# Integral error and correlation in the ammonia barrier

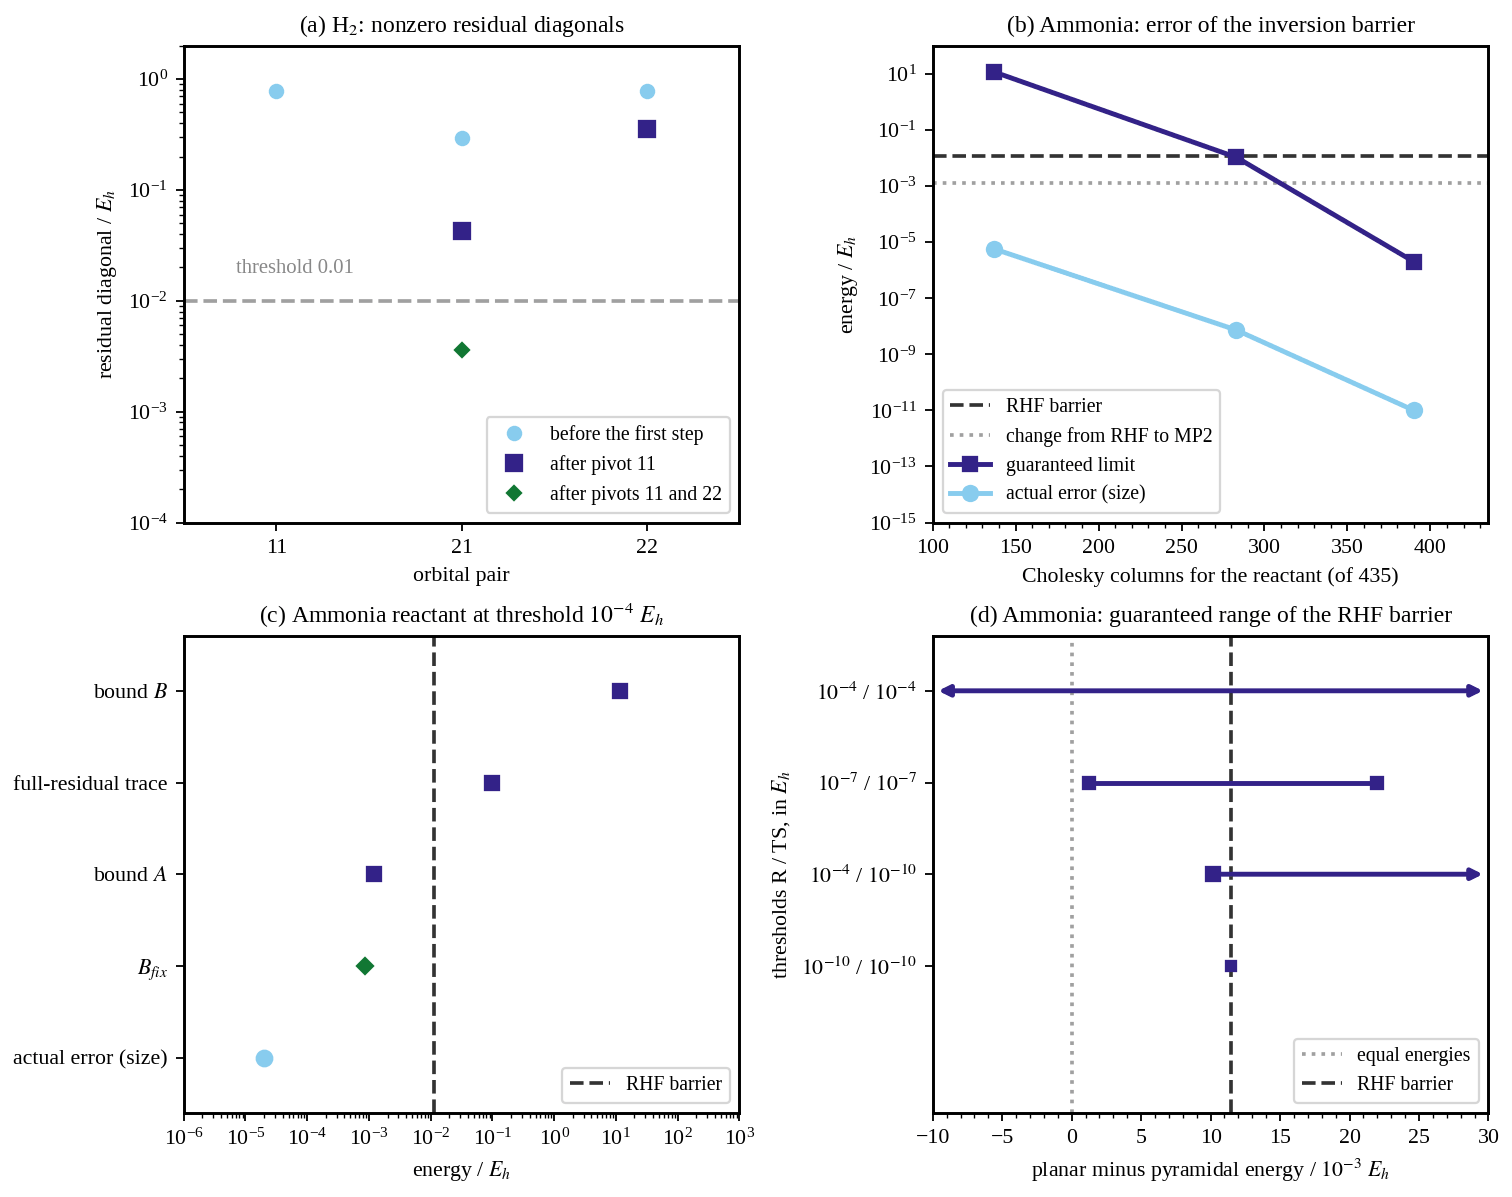

**Nayeli:** Panel (b) rules out 137 Cholesky columns for ammonia inversion. The integral error is a thousand times the barrier.

**Tomasz:** I see the opposite: an error too small to matter, even there.

**Nayeli:** The top-left square is three decades above the dashed line.

**Tomasz:** That square is a guaranteed limit. Drop straight down to the light-blue circle: that's the error found by repeating the RHF/cc-pVDZ calculation with full integrals. Now compare it with the dotted line, the shift from RHF to MP2.

**Nayeli:** The circle is over two decades lower. So I misread it: correlation moves the barrier by about a tenth, and the decomposition by less than a hundredth of that shift.

**Tomasz:** At all three column counts, for this molecular orientation.

**Nayeli:** But without a full-integral reference, I'd have only the squares.

**Tomasz:** Then which of them guarantees an RHF integral error smaller than the correlation shift?

**Nayeli:** Only the one below the dotted line, where most of the 435 columns are kept. So the error is negligible throughout, but provably so only with little compression left.

**Tomasz:** And the proof assumes that each SCF solution is the global minimum.